# How many decimals decide between two dipoles?

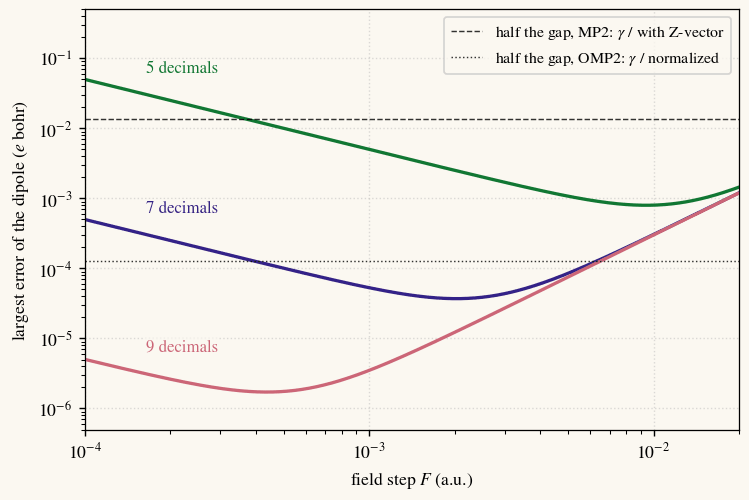

Orbital-optimized MP2 (OMP2) offers two candidates for the dipole as an energy derivative: the value from the density $\gamma$, which multiplies the one-electron integrals in the energy functional, and the normalized expectation value in the reference plus doubles. A central difference of energies re-optimized at fields $\pm F$ can decide between them.

The curves estimate its largest error for hydrogen fluoride in 6-31G. They add the rounding of the printed energies, $0.5\times10^{-n}/F$ for $n$ decimals, to a truncation error $cF^2$. Ordinary MP2 supplies $c$ without favouring either candidate: its density with Z-vector is the energy derivative by construction, and at $F=0.001$ a.u. the central difference misses that dipole by $3\times10^{-6}$ $e\,$bohr, so $c\approx3$ a.u. To first order in correlation both methods have the same dipole at every field, so this rough value serves for OMP2 too. Treat the sign of the error as unknown.

## Exercise

At $F=0.01$ a.u., energies printed to five decimals suffice to tell MP2's $\gamma$ value from its value with Z-vector.

1. Would printing more decimals at the same $F$ settle the OMP2 question?
2. What is the smallest whole number of decimals that can settle it, and which steps may then be used? Consider six decimals too, although that curve is not drawn.

## Solution

**1.** An error below half the gap leaves the result nearer to the correct candidate, so a usable point must lie below the dotted line. At $F=0.01$ the dark blue and salmon curves have merged at about $3\times10^{-4}$ $e\,$bohr, above that line. Rounding no longer matters there, and further decimals cannot help. The step must shrink.

**2.** The green curve stays above the dotted line at every step, so five decimals fail. For six, minimize

$$\frac{a}{F}+cF^2,\qquad a=0.5\times10^{-n}.$$

The minimum lies at $F^3=a/(2c)$, and its height is $3cF^2\propto a^{2/3}$. Each extra decimal therefore lowers the minimum by the same factor, $10^{2/3}\approx4.6$. The six-decimal minimum is the geometric mean of the green and dark blue ones:

$$\sqrt{(8\times10^{-4})(4\times10^{-5})}\approx1.8\times10^{-4}\ e\,\text{bohr}.$$

The dotted line is at about $1.3\times10^{-4}$, so six decimals fail as well. The verdict tolerates a rough $c$: the minimum scales as $c^{1/3}$, and even halving $c$ lowers it only to about $1.4\times10^{-4}$.

**Seven decimals are needed.** The dark blue curve is below the dotted line from about $4\times10^{-4}$ to $6\times10^{-3}$ a.u. Run the two energies at the step where this curve bottoms out; the error there is less than a third of the permitted one.

An OMP2 run at $F=0.001$ a.u., inside this window, gave 0.870023 $e\,$bohr. The candidates are 0.870026 from $\gamma$ and 0.870282 from the normalized expectation value, so the energy derivative belongs to $\gamma$. This decides which formula differentiates the OMP2 energy, not how accurate the dipole is for the real molecule.